Dear colleague,

The mass resolution of your silicon carbide beam hinges on whether thermal amplitude noise reaches its frequency. Take a model doubly clamped beam in vacuum at 300 K, with the following assumed parameters: frequency $\omega_0/2\pi=$ 50 MHz, quality factor $Q=$ 10⁴, total mass $M=$ 2.4 × 10⁻¹⁶ kg, modal mass $m=$ 9.6 × 10⁻¹⁷ kg for the midpoint displacement $x$, and cubic stiffness $\alpha=$ 6 × 10¹⁴ N/m$^3$. The midpoint amplitude is $a=$ 5 nm and the averaging time is $\tau=$ 0.1 s.

With $\gamma=\omega_0/Q$, the mode obeys
\begin{equation}
m\ddot x+m\gamma\dot x+m\omega_0^2x+\alpha x^3=F_d+F,\qquad
\langle F(t)F(t')\rangle=2m\gamma k_BT\,\delta(t-t').
\end{equation}
The loop applies a force $F_d$ of constant amplitude $F_0$ in phase with the velocity. The thermal force $F$ is the sole noise. The Allan variance is $\sigma_y^2=\tfrac12\langle(\bar y_2-\bar y_1)^2\rangle$, where $\bar y_1,\bar y_2$ are adjacent averages over $\tau$ of the fractional frequency deviation $y$.

\textbf{A wrong attempt.} The argument in this paragraph is wrong. Write $x=r\cos(\omega_0t+\varphi)$ with $r=a$ fixed. The cubic force then gives a constant frequency shift, and the noise enters through the phase alone:
\begin{equation}
\dot\varphi=\text{const}+\xi_\varphi/a .
\label{bad}
\end{equation}
Here $\xi_\varphi$ is the slow part of $-F\cos(\omega_0t+\varphi)/(m\omega_0)$, which is white with intensity $D=\gamma k_BT/(m\omega_0^2)$. With stored energy $E=m\omega_0^2a^2/2$, this yields
\begin{equation}
\sigma_0=\sqrt{\frac{k_BT}{2Q\omega_0E\tau}} ,
\label{lin}
\end{equation}
which is 7.46 × 10⁻⁹ here. The claimed mass resolution is $2M\sigma_0=$ 3.58 × 10⁻²⁴ kg.

\textbf{The symptom.} Equation \eqref{lin} contains no $\alpha$ and promises that $\sigma_y$ halves whenever $F_0$ doubles. Yet the cubic force makes the frequency depend on amplitude. A change of 1 pm in $a$, held through one averaging interval, shifts the fractional frequency by 2.37 × 10⁻⁷, which exceeds the claimed 7.46 × 10⁻⁹.

\textbf{The faulty line} is \eqref{bad}. Its constant is really $\kappa r^2$, and with constant $F_0$ the amplitude $r$ fluctuates.

\textbf{The mended derivation.} Assume $\kappa a^2\ll\omega_0$ and $k_BT\ll E$; the two ratios here are 5.9 × 10⁻⁴ and 3.5 × 10⁻⁵. Averaging over a cycle gives
\begin{equation}
\dot r=-\frac{\gamma r}{2}+\frac{F_0}{2m\omega_0}+\xi_r,\qquad
\dot\varphi=\kappa r^2+\frac{\xi_\varphi}{r},\qquad
\kappa=\frac{3\alpha}{8m\omega_0}.
\end{equation}
The noises $\xi_r$ and $\xi_\varphi$ are uncorrelated, and each has intensity $D$. Put $r=a+\delta a$ and linearise:
\begin{equation}
\dot{\delta a}=-\Gamma\,\delta a+\xi_r,\qquad
\omega_0y=2\kappa a\,\delta a+\frac{\xi_\varphi}{a},\qquad
\Gamma=\frac{\gamma}{2}.
\end{equation}
The direct phase term has intensity $D/(a\omega_0)^2=k_BT/(2Q\omega_0E)$ in $y$, which reproduces \eqref{lin}. The amplitude term has the correlation function
\begin{equation}
\left(\frac{2\kappa a}{\omega_0}\right)^2\frac{D}{2\Gamma}\,e^{-\Gamma|t|}.
\end{equation}
Its integral over all $t$ is $\beta^2$ times the direct intensity, with $\beta=2\kappa a^2/\Gamma$. Averaging this correlation over the two adjacent intervals and adding the direct part gives
\begin{equation}
\sigma_y^2=\frac{k_BT}{2Q\omega_0E\tau}\left[1+\beta^2h(\Gamma\tau)\right],\qquad
h(z)=1-\frac{3-4e^{-z}+e^{-2z}}{2z}.
\label{good}
\end{equation}

A noiseless amplitude controller that adds a restoring rate $g$ changes $\Gamma$ to $\gamma/2+g$. As $g\to\infty$, $\beta\to0$ and \eqref{lin} is recovered. That formula therefore belongs to the ideally amplitude-stabilised oscillator. Your loop has $g=0$.

\textbf{Where the critical point lies.} Under a force of amplitude $F_0$ at the fixed frequency $\omega_0+\delta$, the stationary squared amplitude $u$ satisfies
\begin{equation}
\frac{F_0^2}{4m^2\omega_0^2}=u\left[\frac{\gamma^2}{4}+(\delta-\kappa u)^2\right].
\end{equation}
A vertical tangent first appears where the first and second $u$-derivatives of the right side both vanish: $\delta=\sqrt3\,\gamma/2$, $\kappa u=\gamma/\sqrt3$. The peak amplitude at that force is the critical amplitude $a_c$:
\begin{equation}
a_c^2=\frac{4\gamma}{3\sqrt3\,\kappa},\qquad
\beta=\frac{16}{3\sqrt3}\,\frac{a^2}{a_c^2}\quad(g=0).
\end{equation}
For the model beam $a_c=$ 1.80 nm, so your 5 nm lies beyond it, with $\beta=$ 23.7.

\textbf{The size of the error.} Equation \eqref{good} gives $\sigma_y=$ 1.77 × 10⁻⁷, larger than the wrong value by a factor of 23.8. Mass spread uniformly along the beam, without added stiffness, leaves the mode shape unchanged, so $\omega_0\propto M^{-1/2}$. To leading order in $\kappa a^2/\omega_0$, a mass change equivalent to one Allan deviation is
\begin{equation}
\delta M=2M\sigma_y ,
\end{equation}
where $M$ is the total mass. The model beam thus resolves 8.51 × 10⁻²³ kg, not 3.58 × 10⁻²⁴ kg.

Driving harder makes this worse. At fixed $\tau$, \eqref{good} varies as $a^{-2}+Ca^2$ with $C$ independent of $a$, so its minimum lies at $\beta^2h=1$. That is $a=$ 1.03 nm, below $a_c$, where $\sigma_y=$ 5.14 × 10⁻⁸ and $\delta M=$ 2.47 × 10⁻²³ kg. With this constant-force loop, turn the drive down to that amplitude.

The Allan deviation $\sigma_y$ is plotted below against the midpoint amplitude $a$, from \eqref{good} for your loop and from \eqref{lin} for ideal amplitude control, with the model beam's parameters, $T=$ 300 K and $\tau=$ 0.1 s held fixed. The two curves merge at small amplitude, but beyond the minimum your loop gets worse with harder driving while \eqref{lin} keeps falling.

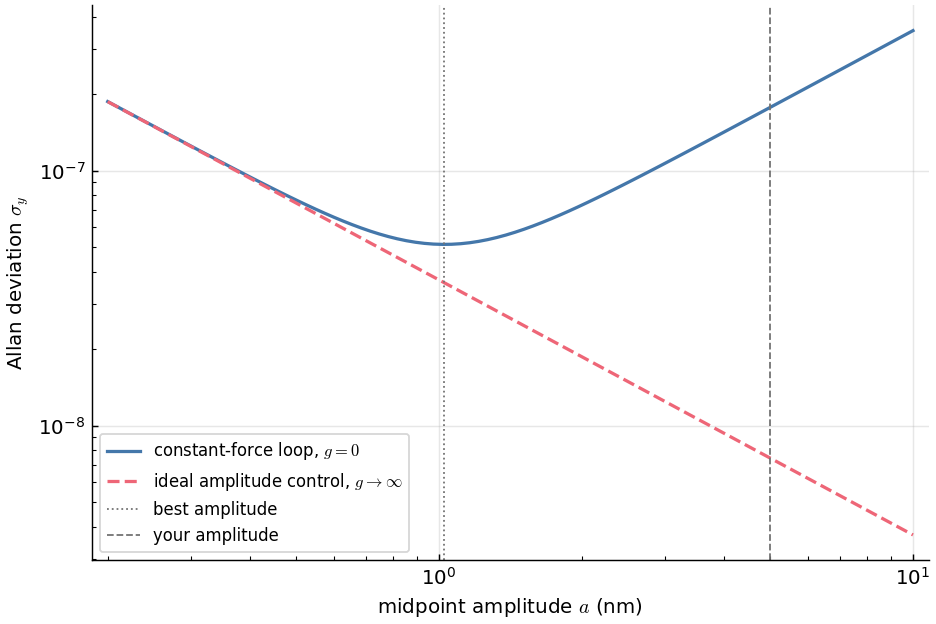

